# Three distances that set the pace of a power iteration

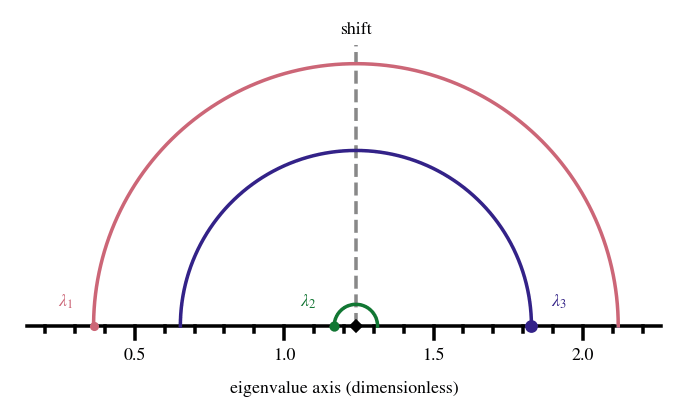

A horizontal axis carries dimensionless eigenvalues, with numbers at 0.5, 1.0, 1.5 and 2.0 and small ticks every 0.1. Three coloured dots on it mark the eigenvalues of a symmetric 3 × 3 matrix $A$: $\lambda_1$, pink, far left at about 0.36; $\lambda_2$, green, near 1.17; and $\lambda_3$, dark blue, near 1.83. A black diamond at 1.24 marks a chosen number, the shift $s$. A grey dashed line rises from it through the tops of three arches to the word "shift".

The arches are semicircles centred on the diamond, one inside another. Each has one foot on an eigenvalue's dot and an empty foot equally far away on the other side of the shift. The pink arch is the outermost, its empty foot at about 2.12. The blue one has its empty foot on the left, at about 0.65. The green one is tiny, barely clearing the diamond and landing at about 1.31. There is no vertical scale, but none is needed: an arch's height equals its radius, the distance $|\lambda_i - s|$.

**What it means**

Power iteration multiplies a trial vector repeatedly by $A - s$ (the shift times the identity is subtracted) and rescales it to unit length. Each step stretches the part of the vector along eigenvector $i$ by $|\lambda_i - s|$, the radius of its arch. The widest arch therefore wins. Here the iteration settles on $\lambda_1$, the smallest eigenvalue, although the shift sits almost on top of $\lambda_2$.

The arches also give the speed, which isn't drawn. The green part of the vector dies out within a few steps; the blue part is the last contamination to fade. Use the dashed line as a ruler: how far up towards the pink top does it cross the blue arch? That fraction is the factor by which the error in the vector shrinks per step. The distances from diamond to feet give the same fraction.

To check your estimate, raise it to the tenth power. In the computed run, the residual $|Av - \lambda v|$, with $v$ the current vector and $\lambda$ its eigenvalue estimate, fell from 0.0146 at step 10 to 0.000264 at step 20, a factor of 0.018.

The arches also show how to go faster. Slide the diamond to the right: the dots stay put, and each empty foot moves twice as far as the diamond. Pink grows, blue shrinks, green swells. The best place for reaching $\lambda_1$ is where green's empty foot meets the blue dot and the two arches coincide. That puts the diamond at about 1.50. Both radii are then about 0.33 and the pink one about 1.14, so the factor per step becomes

$$\frac{0.33}{1.14} \approx 0.29.$$

Compare that with the cube of your first estimate: one step with the new shift does roughly the work of three with the old. Beyond 1.50, green outgrows blue, and the gain begins to reverse.